# Recursive reflection formula for an arbitrary layer stack

A multilayer mirror reflects at every interface, and a wave reflected below the surface can be reflected again on its way out. The recursion derived here collects all these waves by working upwards from the substrate, one layer at a time:

$$
r_j=\frac{f_j+r_{j+1}p_{j+1}}{1+f_j\,r_{j+1}p_{j+1}},\qquad p_{j+1}=e^{2iq_{j+1}d_{j+1}},\qquad r_N=f_N .
$$

Here $f_j$ is the Fresnel coefficient of the interface at the top of layer $j+1$, and $r_{j+1}$ is the reflection amplitude at the bottom of that layer.

## Premises and conventions

**Geometry.** The $z$ axis points down into the mirror. Medium 0 is the vacuum above it, layers $1,\dots,N$ have thicknesses $d_j$, and medium $N+1$ is a substrate that fills the half-space below. Interface $j$, at depth $z_j$, separates medium $j$ from medium $j+1$, so that $z_{j+1}=z_j+d_{j+1}$. All interfaces are flat, sharp and parallel.

**Materials.** Each medium is homogeneous, isotropic, linear and non-magnetic, with relative permittivity $\varepsilon_j=n_j^2$. No medium amplifies the light. With the time factor $e^{-i\omega t}$ this means $\operatorname{Im}\varepsilon_j\ge 0$.

**Light.** A monochromatic plane wave of vacuum wavelength $\lambda$ arrives from medium 0 at the angle $\theta$ from the normal. No wave comes up from inside the substrate.

Let $k_0=2\pi/\lambda$ and $k_x=k_0\sin\theta$. Translation symmetry along the interfaces gives every field the same factor $e^{ik_xx}$. The normal wave number in medium $j$ is

$$
q_j=\sqrt{k_0^2\varepsilon_j-k_x^2},\qquad \operatorname{Re}q_j\ge0,\quad \operatorname{Im}q_j\ge0 .
$$

Both signs can be met together because $\operatorname{Im}q_j^2=k_0^2\operatorname{Im}\varepsilon_j\ge0$.

## Step 1: one scalar problem for both polarisations

For s polarisation, let $\psi(z)$ be the amplitude of $E_y$. Faraday's law gives $H_x=i\psi'/(\omega\mu_0)$. The tangential fields $E_y$ and $H_x$ are continuous, so $\psi$ and $\psi'$ are continuous.

For p polarisation, let $\psi(z)$ be the amplitude of $H_y$. Ampère's law with the displacement current gives $E_x=\psi'/(i\omega\varepsilon_0\varepsilon_j)$. Now $\psi$ and $\psi'/\varepsilon_j$ are continuous.

Both cases are covered by one factor $\gamma_j$:

$$
\psi\ \text{and}\ \frac{\psi'}{\gamma_j}\ \text{continuous},\qquad
\gamma_j=\begin{cases}1&\text{(s)}\\ \varepsilon_j&\text{(p)}\end{cases}
$$

Inside each medium Maxwell's equations reduce to $\psi''+q_j^2\psi=0$. Define

$$
Y_j=\frac{q_j}{\gamma_j}.
$$

A further premise is $\operatorname{Re}Y_j>0$ in every medium. It excludes, for example, a lossless medium in which the wave is purely evanescent.

## Step 2: waves in a layer

The general solution in medium $j\le N$, referred to its bottom interface, is

$$
\psi(z)=A_je^{iq_j(z-z_j)}+B_je^{-iq_j(z-z_j)} .
$$

With the chosen time factor, $A_j$ belongs to the downward wave and $B_j$ to the upward wave. The reflection amplitude at the bottom of medium $j$ is

$$
r_j=\frac{B_j}{A_j}.
$$

It contains the response of everything below $z_j$. The quantity wanted for the mirror is $r_0$.

Now evaluate the two waves of layer $j+1$ at the top of that layer, where $z-z_{j+1}=-d_{j+1}$:

$$
a=A_{j+1}e^{-iq_{j+1}d_{j+1}},\qquad b=B_{j+1}e^{iq_{j+1}d_{j+1}} .
$$

Their ratio is

$$
\rho\equiv\frac{b}{a}=r_{j+1}e^{2iq_{j+1}d_{j+1}}=r_{j+1}p_{j+1}.
$$

The factor $p_{j+1}$ describes the round trip: the wave crosses the layer once downwards and once upwards.

## Step 3: matching at the interface

The continuity conditions at $z_j$ are

$$
A_j+B_j=a+b,\qquad Y_j(A_j-B_j)=Y_{j+1}(a-b).
$$

Multiply the first equation by $Y_j$, then add and subtract the second:

$$
2Y_jA_j=(Y_j+Y_{j+1})a+(Y_j-Y_{j+1})b,
$$

$$
2Y_jB_j=(Y_j-Y_{j+1})a+(Y_j+Y_{j+1})b .
$$

Introduce the Fresnel coefficient

$$
f_j=\frac{Y_j-Y_{j+1}}{Y_j+Y_{j+1}} .
$$

Its denominator is nonzero because both $Y$ have positive real parts. Dividing the second amplitude equation by the first, and then dividing numerator and denominator by $(Y_j+Y_{j+1})a$, gives

$$
r_j=\frac{f_j+\rho}{1+f_j\rho}
=\frac{f_j+r_{j+1}p_{j+1}}{1+f_jr_{j+1}p_{j+1}} .
$$

The substrate supplies the starting value. It has no upward wave, so $b=0$ at interface $N$, and the same equations give $r_N=f_N$.

For p polarisation, $f_j$ and $r_j$ are ratios of magnetic amplitudes. At normal incidence they have the opposite sign to the ratios of $E_x$. The reflectance $|r_0|^2$ is the same in either description.

## Step 4: the divisions are allowed

The derivation divided by $A_j$ and by $a$. Energy flow shows that neither vanishes. The time-averaged downward power flow is a positive constant times

$$
S(z)=\operatorname{Im}\!\left(\psi^*\frac{\psi'}{\gamma_j}\right),
$$

which is continuous at every interface. Within a layer, differentiation and the wave equation give

$$
\frac{dS}{dz}=|\psi'|^2\operatorname{Im}\frac1{\gamma_j}-|\psi|^2\operatorname{Im}\frac{q_j^2}{\gamma_j}\le0 .
$$

For s polarisation the first term is zero and $\operatorname{Im}q_j^2\ge0$. For p polarisation $\operatorname{Im}(1/\varepsilon_j)\le0$, and $q_j^2/\varepsilon_j=k_0^2-k_x^2/\varepsilon_j$ has a non-negative imaginary part. Thus $S$ does not increase with depth.

In the substrate the wave has an amplitude $A_s$ at its top. This amplitude is nonzero, since otherwise continuity would make the field vanish throughout the stack. There $S(z_N)=|A_s|^2\operatorname{Re}Y_{N+1}>0$, and therefore $S(z_j)>0$ at every interface. If $A_j$ were zero, the upward wave alone would give $S(z_j)=-|B_j|^2\operatorname{Re}Y_j\le0$, a contradiction. So $A_j\ne0$ for all $j\le N$. The amplitude $a$ is $A_{j+1}$ times a nonzero exponential, or $A_s$ at the last interface, so it is nonzero too. Finally,

$$
1+f_j\rho=\frac{2Y_jA_j}{(Y_j+Y_{j+1})a}\ne0 .
$$

Two consequences follow.

- In vacuum $Y_0$ is real and $S(z_0)=Y_0(|A_0|^2-|B_0|^2)>0$. Hence the reflectance $R=|r_0|^2$ is less than 1.
- Since $\operatorname{Im}q_j\ge0$, $|p_j|=e^{-2\operatorname{Im}(q_j)d_j}\le1$. No step of the recursion contains a growing exponential.

## Step 5: where the multiple reflections are

The same result can be read as a sum over paths. For a wave that hits interface $j$ from above, the reflected amplitude is $f_j$ and the transmitted amplitude is $1+f_j$, by continuity of $\psi$. For a wave from below, the roles of the two $Y$ are exchanged, so the reflected amplitude is $-f_j$ and the transmitted amplitude is $1-f_j$.

A wave that enters layer $j+1$ can return to interface $j$ once, twice, or more often. Each excursion through the layer and the stack below it contributes $\rho$. Each reflection back down at interface $j$ contributes $-f_j$. If $|f_j\rho|<1$, the sum is a convergent geometric series:

$$
f_j+(1+f_j)\rho\left[\sum_{m=0}^{\infty}(-f_j\rho)^m\right](1-f_j)
=f_j+\frac{(1-f_j^2)\rho}{1+f_j\rho}
=\frac{f_j+\rho}{1+f_j\rho}.
$$

The index $m$ counts the internal reflections at interface $j$. At the substrate there is one direct reflection. If $r_{j+1}$ contains all paths below layer $j+1$, this sum makes $r_j$ contain all paths below medium $j$. Induction from the substrate to the surface therefore includes every multiple reflection. The matching in Step 3 did not use the series, so the recursion itself does not need the condition $|f_j\rho|<1$.

To see what is lost when multiple reflections are dropped, rewrite the recursion as

$$
r_j=f_j+\rho-\frac{f_j\rho\,(f_j+\rho)}{1+f_j\rho}.
$$

If all Fresnel coefficients are scaled by a small common factor, $\rho$ is of first order in that factor and the last term is of third order. The first-order result is

$$
r_j^{(1)}=f_j+p_{j+1}r_{j+1}^{(1)} .
$$

It adds one direct reflection per interface and takes the transmission of each interface as 1.

## Step 6: repeated bilayers

A periodic mirror repeats the same two steps. Write $r_j=u_j/v_j$. The recursion is then obtained from

$$
\begin{pmatrix}u_j\\v_j\end{pmatrix}
=T(f_j,p_{j+1})\begin{pmatrix}u_{j+1}\\v_{j+1}\end{pmatrix},\qquad
T(f,p)=\begin{pmatrix}p&f\\ fp&1\end{pmatrix},
$$

because the ratio of the two rows is $(pu+fv)/(fpu+v)=(f+pr)/(1+fpr)$.

Take $K$ bilayers, each with a layer S above a layer M, on a substrate G. The number of layers $N$ is twice $K$. Let $f_0$, $f_{SM}$ and $f_{MG}$ be the coefficients for vacuum to S, S to M, and M to G. Exchanging the media reverses the sign, so $f_{MS}=-f_{SM}$. From the surface down to the substrate,

$$
\begin{pmatrix}u_0\\v_0\end{pmatrix}
=T(f_0,p_S)\,T(f_{SM},p_M)\,\big[T(-f_{SM},p_S)\,T(f_{SM},p_M)\big]^{K-1}
\begin{pmatrix}f_{MG}\\1\end{pmatrix}.
$$

The first-order result for this stack is a geometric sum. With $Q=p_Sp_M\neq1$ and $G_K=(1-Q^K)/(1-Q)$,

$$
r_0^{(1)}=f_0+f_{SM}\,p_S\,G_K-f_{SM}(G_K-1)+f_{MG}\,Q^K .
$$

The terms come, in order, from the surface, the $K$ interfaces S to M, the $K-1$ interfaces M to S, and the substrate.

## Numerical illustration: a periodic mirror at EUV wavelength

The example is a model mirror of the Mo/Si kind on a glass-like substrate. Layers M stand in for Mo and layers S for Si. The wavelength is 13.5 nm, the angle of incidence is 6° from the normal, and the polarisation is s. There are 40 bilayers with $d_S=$ 4.2 nm and $d_M=$ 2.8 nm.

The refractive indices are written $n=1-\delta+i\beta$. All values of $\delta$ and $\beta$ below are assumed parameters, so the resulting reflectances belong to the model.

| Medium | Assumed $\delta$ | Assumed $\beta$ |
|---|---:|---:|
| M | 0.076 | 0.006 |
| S | 0.001 | 0.002 |
| Substrate G | 0.02 | 0.01 |

**Phase per bilayer.** The direct reflections from successive bilayers add in phase when $\operatorname{Re}(q_Sd_S+q_Md_M)=\pi$, since $Q$ is then real and positive. Here the left side is 0.9990 times $\pi$.

**Fresnel coefficients.** For s polarisation $Y_j=q_j$. The moduli are $|f_0|=$ 0.00113, $|f_{SM}|=$ 0.0395 and $|f_{MG}|=$ 0.0298.

**First steps from the substrate.** Start with $r_N=f_{MG}$. Cross the lowest M layer with $f_{SM}$ and $p_M$, then the S layer above it with $-f_{SM}$ and $p_S$, and then the next M layer:

| Amplitude | Real part | Imaginary part | Modulus |
|---|---:|---:|---:|
| $r_N$ | −0.0298 | −0.00187 | 0.0298 |
| $r_{N-1}$ | 0.0622 | −0.0208 | 0.0655 |
| $r_{N-2}$ | −0.0986 | −0.0241 | 0.102 |
| $r_{N-3}$ | 0.126 | −0.0506 | 0.136 |

**Full stack.** Continuing to the surface gives $R=|r_0|^2$. The table also shows smaller stacks of the same bilayers on the same substrate, and the value $|r_0^{(1)}|^2$ that direct reflections alone would give.

| Bilayers $K$ | $R$ from the recursion | Direct reflections alone |
|---:|---:|---:|
| 1 | 0.00422 | 0.00423 |
| 10 | 0.317 | 0.418 |
| 20 | 0.607 | 1.35 |
| 40 | 0.720 | 3.57 |

For the 40-bilayer model the recursion gives a reflectance of 72.0 %. The sum of direct reflections exceeds 1 for this stack, which contradicts the energy bound of Step 4. The multiple reflections and the transmission factors contained in the recursion restore that bound.

The full recursion is compared with the sum of direct reflections alone as the wavelength varies, for 40 bilayers at 6° in s polarisation, with the layer thicknesses and the assumed $\delta$ and $\beta$ held fixed. Near 13.5 nm the direct sum rises far above 1, while the recursion stays below it. Towards both ends of the range the two reflectances are small.

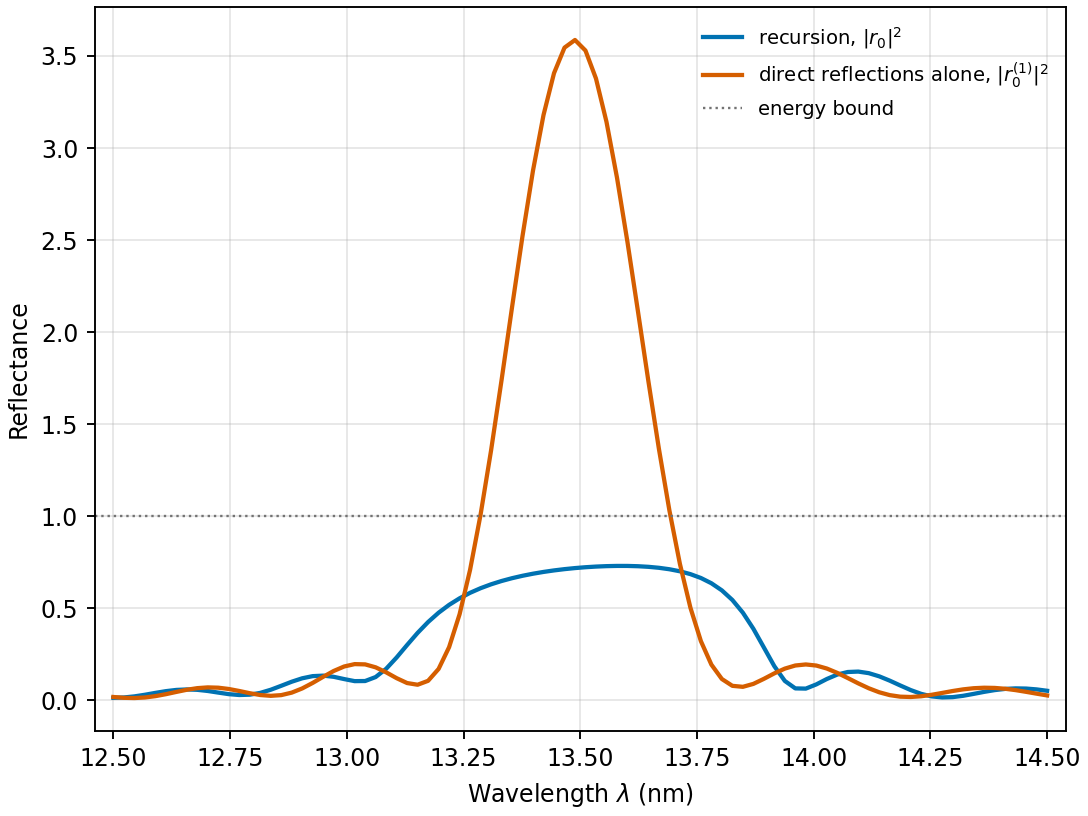

